\section*{Fe/Ag(001) multilayers: what shifts the wetting balance?}

\textbf{Question.} I grow Fe on Ag and Ag on Fe in turn. Starting from one reference stack, I change one condition at a time. Which deposition direction gains, which loses, and by how much?

\textbf{Premises.} Let $\gamma_F$, $\gamma_A$ and $\gamma_i$ be the free energies per area of the Fe surface, the Ag surface and their interface, independent of layer thickness. Covering a substrate replaces its surface by the deposit's surface plus an interface. The energy gained per area, relative to unstrained bulk deposit, is
\begin{equation}
S_F=\gamma_A-\gamma_F-\gamma_i,\qquad S_A=\gamma_F-\gamma_A-\gamma_i
\end{equation}
for Fe on Ag and Ag on Fe. I call equilibrium layer growth allowed when $S\ge 0$. With $D=\gamma_F-\gamma_A$,
\begin{equation}
\min(S_F,S_A)=-\gamma_i-|D|,\qquad S_F+S_A=-2\gamma_i .
\end{equation}
Both directions are therefore allowed if and only if $\gamma_i\le-|D|$. Unequal surface energies with $\gamma_i\ge0$ forbid this.

My model stack has assumed values $\gamma_F=2.4$, $\gamma_A=1.2$ and $\gamma_i=0.2$ J/m$^2$. The results below are the model's.

\subsection*{Reasoning first}

\textbf{(a) Raise $\gamma_i$ by 0.1 J/m$^2$.} Both directions pay for the same interface, so both $S$ fall by that amount.

\textbf{(b) Add a floating surfactant.} I assume that it keeps the same coverage on both metals, leaves nothing at the interface, and lowers $\gamma_F$ by $r_F=0.8$ and $\gamma_A$ by $r_A=0.3$ J/m$^2$. Fe on Ag gains exactly what Ag on Fe loses:
\begin{equation}
\Delta S_F=r_F-r_A=-\Delta S_A .
\end{equation}

\textbf{(c) Strengthen $r_F$ until the covered surfaces match.} This needs $r_F=D+r_A=1.50$ J/m$^2$. Then $S_F=S_A=-\gamma_i$, so a positive $\gamma_i$ blocks both directions.

$r_F$ is varied in the plot of $S_F$ and $S_A$, with $r_A=0.3$, $\gamma_i=0.2$, $\gamma_F=2.4$ and $\gamma_A=1.2$ J/m$^2$ held fixed. The two lines cross below zero, where the covered surfaces match. Between $r_F=1.30$ and $1.70$ J/m$^2$ both directions are forbidden, and nowhere are both allowed.

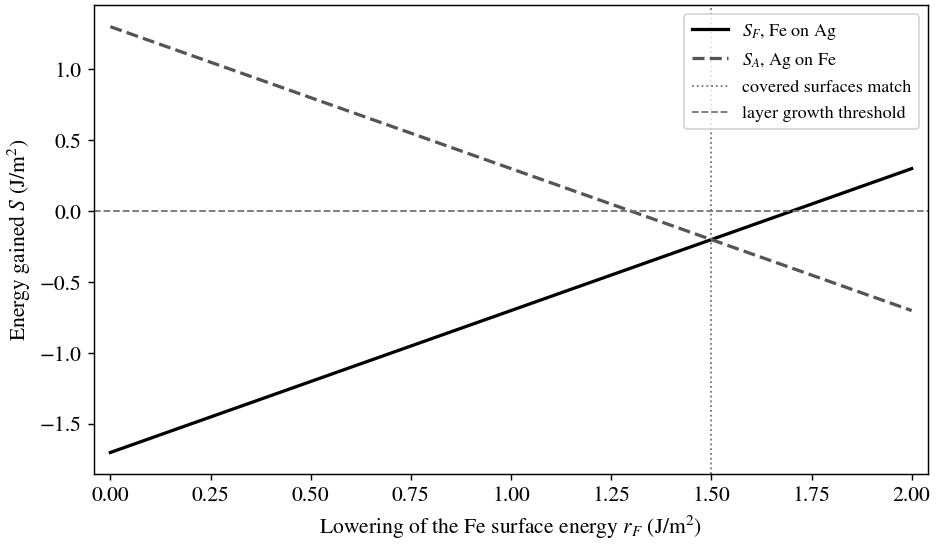

\textbf{(d) Strain the Fe coherently to unstrained Ag.} Fe on Ag loses the stored elastic energy; the Ag layers stay unstrained. I hold the surface and interface energies fixed.

\textbf{(e) Lower $\gamma_i$ to the two-way threshold.} Since $D>0$ here, the threshold is $\gamma_i=-D=-1.20$ J/m$^2$. Both $S$ rise by $D+\gamma_i$, evaluated with the reference $\gamma_i$.

\subsection*{Then calculation}

For (d), I take linear elasticity, equal in-plane strains $e$ and no normal stress. The normal strain is $-2C_{12}e/C_{11}$, and a layer of thickness $t$ stores
\begin{equation}
w=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e^2t .
\end{equation}
The compiled values for Fe at 300 K (Sha 2006) are $C_{11}=232.2$ and $C_{12}=135.6$ GPa. With an assumed $e=0.8\,\%$ and $t=1$ nm, $w=0.0134$ J/m$^2$, less than a tenth of $\gamma_i$.

All entries are in J/m$^2$; changes are relative to the reference.

\begin{center}
\begin{tabular}{lrrrr}
Case & $\Delta S_F$ & $\Delta S_A$ & $S_F$ & $S_A$\\ \hline
Reference & 0 & 0 & $-1.400$ & $1.000$\\
(a) & $-0.100$ & $-0.100$ & $-1.500$ & $0.900$\\
(b) & $0.500$ & $-0.500$ & $-0.900$ & $0.500$\\
(c) & $1.200$ & $-1.200$ & $-0.200$ & $-0.200$\\
(d) & $-0.013$ & 0 & $-1.413$ & $1.000$\\
(e) & $1.400$ & $1.400$ & 0 & $2.400$
\end{tabular}
\end{center}

\textbf{Answer.} Cases (a), (b) and (d) leave Ag on Fe allowed and Fe on Ag forbidden. Case (c) forbids both, and (e) allows both, with Fe on Ag marginal. The surfactant redistributes $S$ between the directions but leaves the sum $-2\gamma_i$ unchanged. Equalizing the covered surfaces thus relaxes the two-way condition from $\gamma_i\le-|D|$ to $\gamma_i\le0$; it cannot compensate a positive interface energy.